## Equilibrium yield of GaN from GaCl and its suppression by hydrogen

In hydride vapour epitaxy, gallium nitride forms from gallium monochloride and ammonia by the reaction

$$\mathrm{GaCl(g)+NH_3(g)\rightleftharpoons GaN(s)+HCl(g)+H_2(g)}.\tag{1}$$

Hydrogen is a product of this reaction, so a hydrogen carrier gas takes part in the equilibrium. We first find how much GaN a given gas stream deposits, and then ask how that amount responds when one condition is changed.

### Premises and mass balance

The model has three premises.

1. The gases are ideal, and the whole stream comes to equilibrium with respect to reaction (1) at a uniform temperature $T$ and total pressure $P$.
2. Reaction (1) is the sole reaction in the growth zone. Nitrogen is an inert diluent, ammonia does not decompose there, and liquid gallium and other gallium chlorides are absent.
3. GaN is a pure solid of unit activity.

Reaction (1) has two gas molecules on each side. The standard pressure therefore cancels from the law of mass action,

$$K(T)=\frac{P_{\mathrm{HCl}}\,P_{\mathrm{H_2}}}{P_{\mathrm{GaCl}}\,P_{\mathrm{NH_3}}},$$

and the total molar flow of gas, $\dot n$, is the same before and after the reaction. Denote the partial pressures at the inlet of the growth zone by

$$g=P^0_{\mathrm{GaCl}},\qquad a=P^0_{\mathrm{NH_3}},\qquad c=P^0_{\mathrm{HCl}},\qquad h=P^0_{\mathrm{H_2}},$$

with $g,a,h>0$ and $c\ge0$. Let $\Phi$ be the number of moles of GaN formed per unit time, counted positive for deposition. The *deposited gallium pressure* is $D=P\,\Phi/\dot n$, and the yield is $D/g$. Each reactant pressure falls by $D$ and each product pressure rises by $D$, so equilibrium requires

$$K(g-D)(a-D)=(c+D)(h+D).\tag{2}$$

No pressure is negative for $-\min(c,h)\le D\le\min(g,a)$. Across this interval the left side of (2) decreases to zero and the right side increases from zero, so the interval contains one root. We call this root of the full quadratic balance $D_q$. With $N=Kag-hc$ and $B=h+Ka+Kg+c$, equation (2) reads $N-BD+(K-1)D^2=0$, and the root at which this polynomial is decreasing is

$$D_q=\frac{2N}{B+\sqrt{B^2-4(K-1)N}}.\tag{3}$$

### Ammonia and hydrogen in excess

When ammonia and hydrogen are in excess, we replace $a-D$ by $a$ and $h+D$ by $h$. Equation (2) becomes linear, $Ka(g-D)=h(c+D)$, with the solution

$$\boxed{D=\frac{Kag-hc}{h+Ka}=\frac{K\,P^0_{\mathrm{NH_3}}P^0_{\mathrm{GaCl}}-P^0_{\mathrm{H_2}}P^0_{\mathrm{HCl}}}{P^0_{\mathrm{H_2}}+K\,P^0_{\mathrm{NH_3}}}}\tag{4}$$

From here on $D$ means this value. To find the error of the replacement, rearrange (2) as

$$N=D_q\,[\,h+Ka+K(g-D_q)+(c+D_q)\,].$$

The bracket is positive, so $D$ and $D_q$ have the same sign and vanish together. The two pressures $g-D_q$ and $c+D_q$ are non-negative and add up to $g+c$. For $N\ne0$ it follows that

$$0<\frac{D}{D_q}-1=\frac{K(g-D_q)+(c+D_q)}{h+Ka}\le\frac{\max(K,1)\,(g+c)}{h+Ka}.\tag{5}$$

Within the three premises, equation (4) thus holds when $\max(K,1)(g+c)\ll h+Ka$.

The sign of $D$ is set by the ratio

$$r=\frac{hc}{Kag},$$

the reaction quotient of the inlet gas divided by $K$. The Gibbs energy of reaction at the inlet is $RT\ln r$, with $R$ the gas constant. For $r<1$ it is negative, $D$ is positive and GaN is deposited. For $r>1$, $D$ is negative and reaction (1) runs backwards: GaN is etched, and $|D|$ is the gallium pressure taken up by the gas, provided enough GaN is present. If none is present, the gas passes through unchanged.

### A common law of response

Reaction (1) transfers chlorine from GaCl to HCl and conserves the sum $X=g+c$. In the linear balance, the equilibrium ratio of HCl to GaCl and the fraction of the chlorine that ends as HCl are

$$s=\frac{Ka}{h},\qquad \theta=\frac{s}{1+s}.$$

The GaCl pressure left at equilibrium is $X/(1+s)$, and $r=c/(sg)$. Equation (4) takes three equivalent forms:

$$D=g-\frac{X}{1+s}=\theta g-(1-\theta)c=\theta g\,(1-r).\tag{6}$$

Hydrogen, ammonia and temperature act through the single number $s$. For a state of growth, $r<1$, logarithmic differentiation of $D=(sg-c)/(1+s)$ gives

$$E\equiv\frac{\partial\ln D}{\partial\ln s}=\frac{1}{1-r}-\theta,\qquad \frac{\partial\ln D}{\partial\ln g}=\frac{1}{1-r},\qquad \frac{\partial\ln D}{\partial\ln c}=-\frac{r}{1-r}.\tag{7}$$

The sensitivity $E$ is positive because $\theta<1$. The logarithmic sensitivity of $D$ is $+E$ for $K$ and for $a$, and $-E$ for $h$. All of these sensitivities diverge as $r\to1$, where $D$ becomes a small difference of two terms.

For a finite change, mark the new state by a prime and let $s'=\lambda s$. Multiplying (6) by $\dot n/P$ expresses $\Phi$ through the inlet molar flows of GaCl and HCl:

$$\Phi=\theta\,\dot n_{\mathrm{GaCl}}-(1-\theta)\,\dot n_{\mathrm{HCl}}.$$

If these two flows are fixed, $\Phi'-\Phi$ is their sum times $\theta'-\theta$. Now $\theta'-\theta=\theta(1-\theta)(\lambda-1)/[1+\theta(\lambda-1)]$, and the first form of (6) gives $E=X\theta(1-\theta)/D$. Hence

$$\frac{\Phi'}{\Phi}=1+\frac{E\,(\lambda-1)}{1+\theta(\lambda-1)},\tag{8}$$

where $E$ and $\theta$ belong to the initial state. If $P$ and $\dot n$ are also fixed, this ratio equals $D'/D$.

Two rules follow. First, the *tangent estimate* $1+E(\lambda-1)$ is an upper bound on $\Phi'/\Phi$, since it exceeds (8) by $E\theta(\lambda-1)^2/[1+\theta(\lambda-1)]\ge0$. It overstates a gain and understates a loss. Second, $r'=r/\lambda$, so deposition stops at $\lambda=r$.

### The reference state

Take GaN at 1050 °C (1323.15 K) and a total pressure of 100 kPa. The inlet gas contains 500 Pa of GaCl, 50 Pa of HCl, 10 kPa of NH₃ and 70 kPa of H₂. The remaining 19.45 kPa is N₂, so the carrier is mostly hydrogen.

We assume $K$ = 2 at this temperature, and we assume a standard reaction enthalpy $\Delta_rH^\circ$ = −100 kJ/mol, independent of temperature. Both are parameters of the model. The numbers below are results of this model and not measured properties of GaN.

The reference state has $s$ = 0.286, $\theta$ = 0.222, $r$ = 0.350 and $E$ = 1.32. Equation (4) gives $D$ = 72.2 Pa, a yield of 14.4 %. Equation (3) gives $D_q$ = 71.4 Pa. The relative difference is 1.1 %, within the bound of 1.2 % set by (5).

Each question below starts from this state. Unless it says otherwise, $T$, $P$ and $\dot n$ stay fixed, and nitrogen makes up any change in a partial pressure.

### 1. Half of the hydrogen is replaced by nitrogen

**Reasoning.** Removing a product drives reaction (1) forwards, so $D$ rises. In the form $D=\theta g(1-r)$, two factors improve together: a larger share $\theta$ of the chlorine can end as HCl, and the HCl already in the inlet gas cancels a smaller fraction $r$ of the deposit. Halving $h$ means $\lambda=2$, so the gain should be somewhat below the tangent estimate $1+E$ = 2.32.

**Calculation.** The share $\theta$ grows by the factor $2/(1+\theta)$ = 1.64, and $1-r$ grows by the factor $(1-r/2)/(1-r)$ = 1.27. Their product is 2.08, and $D'$ = 150 Pa. The deposit more than doubles with no change in the supply of gallium or ammonia.

In the opposite direction, replacing all the nitrogen by hydrogen raises $h$ to 89.45 kPa, so that $\lambda$ = 0.783. The tangent estimate of $D'/D$ is 0.714, and (4) gives 0.699.

Deposition would stop at $h^*=Kag/c=h/r$, which is 200 kPa. This exceeds the total pressure, so no exchange of nitrogen for hydrogen makes the reference gas etch. For an inlet free of HCl the yield is $\theta=Ka/(h+Ka)$, which is positive for every $h$ and falls as $1/h$ when $h\gg Ka$. In this model hydrogen suppresses the yield by itself, but reversing the reaction requires HCl in the inlet gas as well.

The yield falls steadily as hydrogen replaces nitrogen in the figure, which shows $D/g$ from (4) at $K$ = 2, $g$ = 500 Pa and $a$ = 10 kPa for three inlet pressures of HCl. It stays positive without HCl and at the reference value $c$ = 50 Pa, but with four times as much HCl it crosses zero at $h$ = 50 kPa. The full balance (3), drawn for the reference HCl pressure, lies just below the linear result throughout.

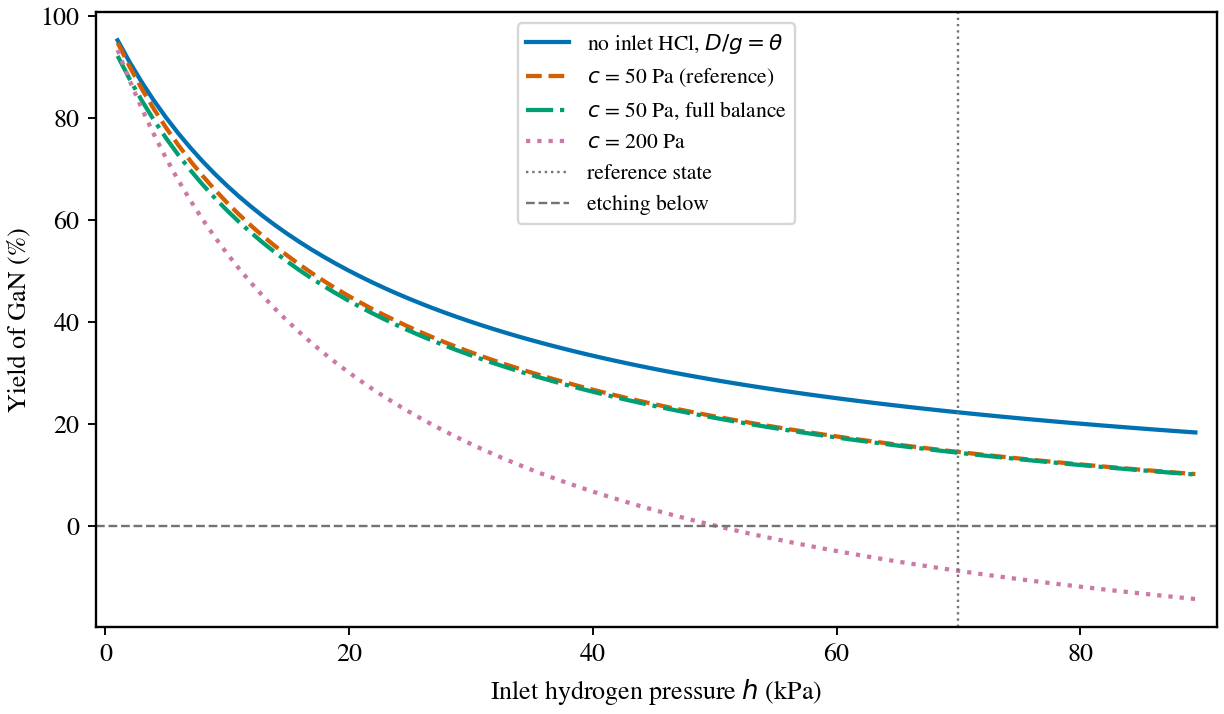

### 2. The ammonia pressure is doubled

**Reasoning.** The inlet already holds 20 molecules of ammonia for each molecule of GaCl. This excess means that the reaction changes the ammonia pressure little. It does not make the equilibrium insensitive to that pressure: $\theta$ approaches one when $Ka\gg h$, a comparison with hydrogen and not with GaCl. Since $s$ contains the ratio $a/h$, doubling $a$ must have the same effect in (4) as halving $h$.

**Calculation.** Equation (4) gives $D'$ = 150 Pa, as in question 1. The full balance distinguishes the two changes slightly, with 149 Pa for doubled ammonia and 148 Pa for halved hydrogen, because the denominator $h+Ka$ in (5) is twice as large in the first case. To reach $\theta=1/2$ at the reference hydrogen pressure would take $a=h/K$ = 35 kPa, which is more than the total pressure of 100 kPa allows. At fixed $c/g$, the ammonia pressure needed for a given yield is proportional to the hydrogen pressure.

### 3. More GaCl or more HCl is supplied

**Reasoning.** Neither change affects $s$, and (6) is linear in $g$ and $c$. An added pascal of GaCl deposits $\theta$ pascals of gallium, while an added pascal of HCl removes $1-\theta$ pascals. Molecule for molecule, HCl is the stronger agent by the factor $(1-\theta)/\theta=h/(Ka)$ = 3.50, which is proportional to the hydrogen pressure. Doubling $g$ should more than double $D$, because the negative term $-(1-\theta)c$ stays as it is. Raising $c$ should lower $D$ along a straight line that crosses zero at

$$c^*=sg=\frac{c}{r}.$$

Here $c^*$ = 143 Pa, or 2.86 times the reference value, so a fourfold HCl pressure should cause etching.

**Calculation.** With $g$ doubled, $D'/D=1+1/(1-r)$ = 2.54 and $D'$ = 183 Pa. The yield rises from 14.4 % to 18.3 %. Further GaCl brings it towards the limit $\theta$, as long as the condition of excess holds.

With $c$ multiplied by four, $D'/D=1-3r/(1-r)$ = −0.615 and $D'$ = −44.4 Pa. A GaN crystal in this stream loses material, and the gas leaves with more GaCl than it brought.

### 4. The gallium source converts less of its HCl

Let the GaCl be made upstream by $\mathrm{Ga(l)+HCl\rightarrow GaCl+\tfrac12H_2}$, and let the inlet HCl be the part that escaped conversion. With a converted fraction $\eta$, we have $g=\eta X$ and $c=(1-\eta)X$. The reference state corresponds to $\eta$ = 0.909. Suppose that $\eta$ falls to 0.85 at fixed $X$, with the carrier adjusted to keep $h$ and $\dot n$ unchanged.

**Reasoning.** The GaCl supply falls by 6.5 %. By (7), that alone would lower $D$ by 10 %. The loss must be larger, because each missing GaCl molecule is replaced by an HCl molecule. The two slopes $\theta$ and $1-\theta$ add up to one, so every pascal of GaCl lost at the source is a full pascal lost from the deposit.

**Calculation.** The first form of (6) gives

$$D=X(\eta-\eta^*),\qquad \eta^*=1-\theta=\frac{h}{h+Ka}.\tag{9}$$

The threshold conversion is $\eta^*$ = 0.778. The new deposit is $D'$ = 39.7 Pa, a loss of 45 %. The relative loss is the drop in $\eta$ divided by the margin $\eta-\eta^*$, and hydrogen narrows that margin. With half the hydrogen, the threshold would be 0.636 and the same drop in conversion would cost 22 %.

### 5. The temperature is raised

Let the temperature rise by 50 K at fixed inlet composition.

**Reasoning.** The assumed reaction is exothermic. By the van 't Hoff equation, $d\ln K/dT=\Delta_rH^\circ/(RT^2)$, heating lowers $K$ and therefore acts like additional hydrogen. With (7),

$$\frac{d\ln D}{dT}=E\,\frac{\Delta_rH^\circ}{RT^2}.$$

This is a loss of 0.904 % per kelvin. Linear extrapolation predicts a loss of 45 % over the whole step.

**Calculation.** For a constant reaction enthalpy, integration gives

$$\lambda=\frac{K(T')}{K(T)}=\exp\left[-\frac{\Delta_rH^\circ}{R}\left(\frac1{T'}-\frac1T\right)\right].\tag{10}$$

Thus $\lambda$ = 0.718 and $D'$ = 43.6 Pa, a loss of 40 %. Lowering the hydrogen pressure by the same factor $\lambda$, to 50.3 kPa, would restore $s$ and with it the original deposit.

Setting $\lambda=r$ in (10) gives the temperature $T^*$ at which deposition stops:

$$\frac1{T^*}=\frac1T-\frac{R\ln r}{\Delta_rH^\circ}.$$

For the model this is 1223 °C. Above it the reference gas etches GaN.

### 6. The pressure is halved, or the stream is diluted

Consider three changes, each at fixed molar flows of GaCl, HCl and NH₃: halving $P$ with all flows unchanged, doubling $\dot n$ with added nitrogen, and doubling $\dot n$ with added hydrogen. Each of them halves $g$, $c$ and $a$.

**Reasoning.** The first two changes halve $h$ as well. The ratio $a/h$ is preserved, so $\lambda=1$ and the amount deposited per unit time should not change. This expresses the equal number of gas molecules on the two sides of reaction (1). In the third change the hydrogen flow grows while the ammonia flow does not, so $\lambda<1$ and the deposit must fall.

**Calculation.** Multiplying all four inlet pressures by a common factor multiplies both (3) and (4) by that factor. The first two changes therefore give $D'=D/2$ = 36.1 Pa. The ratio $\dot n/P$ doubles, so $\Phi$ and the yield keep their values.

For dilution with hydrogen, $h'=(h+P)/2$ and $a'=a/2$, so that

$$\lambda=\frac{h}{h+P}.$$

This is 0.412, still above the threshold $r$ = 0.350. The tangent estimate limits $\Phi'/\Phi$ to at most 0.226, and (8) gives 0.109. The yield falls to 1.6 %, whereas the same dilution with nitrogen leaves it at 14.4 %.

### 7. Part of the ammonia decomposes upstream

Let a fraction $z$ = 0.1 of the ammonia decompose by $\mathrm{NH_3\rightarrow\tfrac12N_2+\tfrac32H_2}$ before the gas enters the growth zone. The total pressure and the flows fed to the reactor are fixed, and premise 2 continues to hold inside the zone.

**Reasoning.** Decomposition removes a reactant and creates a product of reaction (1), and both lower $s$. The ammonia flow falls by the fraction $z$ and the hydrogen flow rises by the fraction $3za/(2h)$. The accompanying expansion dilutes all species alike and, by question 6, does not affect $\Phi$. To first order in $z$ the relative loss is $Ez\,[1+3a/(2h)]$, or 16 %. Since $3a/(2h)$ = 0.214, the missing ammonia matters more than the added hydrogen in this carrier.

**Calculation.** The total flow grows by the factor $m=1+za/P$. The new inlet pressures are $g/m$, $c/m$, $(1-z)a/m$ and $(h+3za/2)/m$, so that

$$\lambda=\frac{1-z}{1+3za/(2h)}.\tag{11}$$

Thus $\lambda$ = 0.881, and (8) gives $\Phi'/\Phi$ = 0.839, a loss of 16.1 %. The condition $\lambda=r$ shows that deposition stops at the decomposed fraction

$$z^*=\frac{1-r}{1+3ra/(2h)},$$

which is 0.605 for the reference gas.

### The responses compared

The table lists the deposited pressure from (4), the root of the full balance (2), and the amount deposited per unit time relative to the reference state, calculated from (4).

| Change | $\lambda$ | $D$ (Pa) | $D_q$ (Pa) | $\Phi'/\Phi$ |
|---|---|---|---|---|
| None | 1 | 72.2 | 71.4 | 1 |
| H₂ halved | 2 | 150 | 148 | 2.08 |
| All N₂ replaced by H₂ | 0.783 | 50.5 | 50.0 | 0.699 |
| NH₃ doubled | 2 | 150 | 149 | 2.08 |
| GaCl doubled | 1 | 183 | 180 | 2.54 |
| HCl multiplied by four | 1 | −44.4 | −43.8 | −0.615 |
| Conversion lowered to 0.85 | 1 | 39.7 | 39.3 | 0.550 |
| Temperature raised by 50 K | 0.718 | 43.6 | 43.3 | 0.604 |
| Pressure halved, or flow doubled with N₂ | 1 | 36.1 | 35.7 | 1 |
| Flow doubled with H₂ | 0.412 | 3.95 | 3.93 | 0.109 |
| Fraction 0.1 of NH₃ decomposed | 0.881 | 60.0 | 59.4 | 0.839 |

In every row $|D|$ exceeds $|D_q|$, as (5) requires, and the largest relative difference is 2.1 %. By (6), the yield $D/g=\theta-(1-\theta)\,c/g$ is set by two ratios of HCl to GaCl: the ratio $c/g$ that the stream brings and the ratio $s=Ka/h$ that equilibrium demands. GaN is deposited when the first ratio is below the second, and hydrogen suppresses deposition by lowering the second.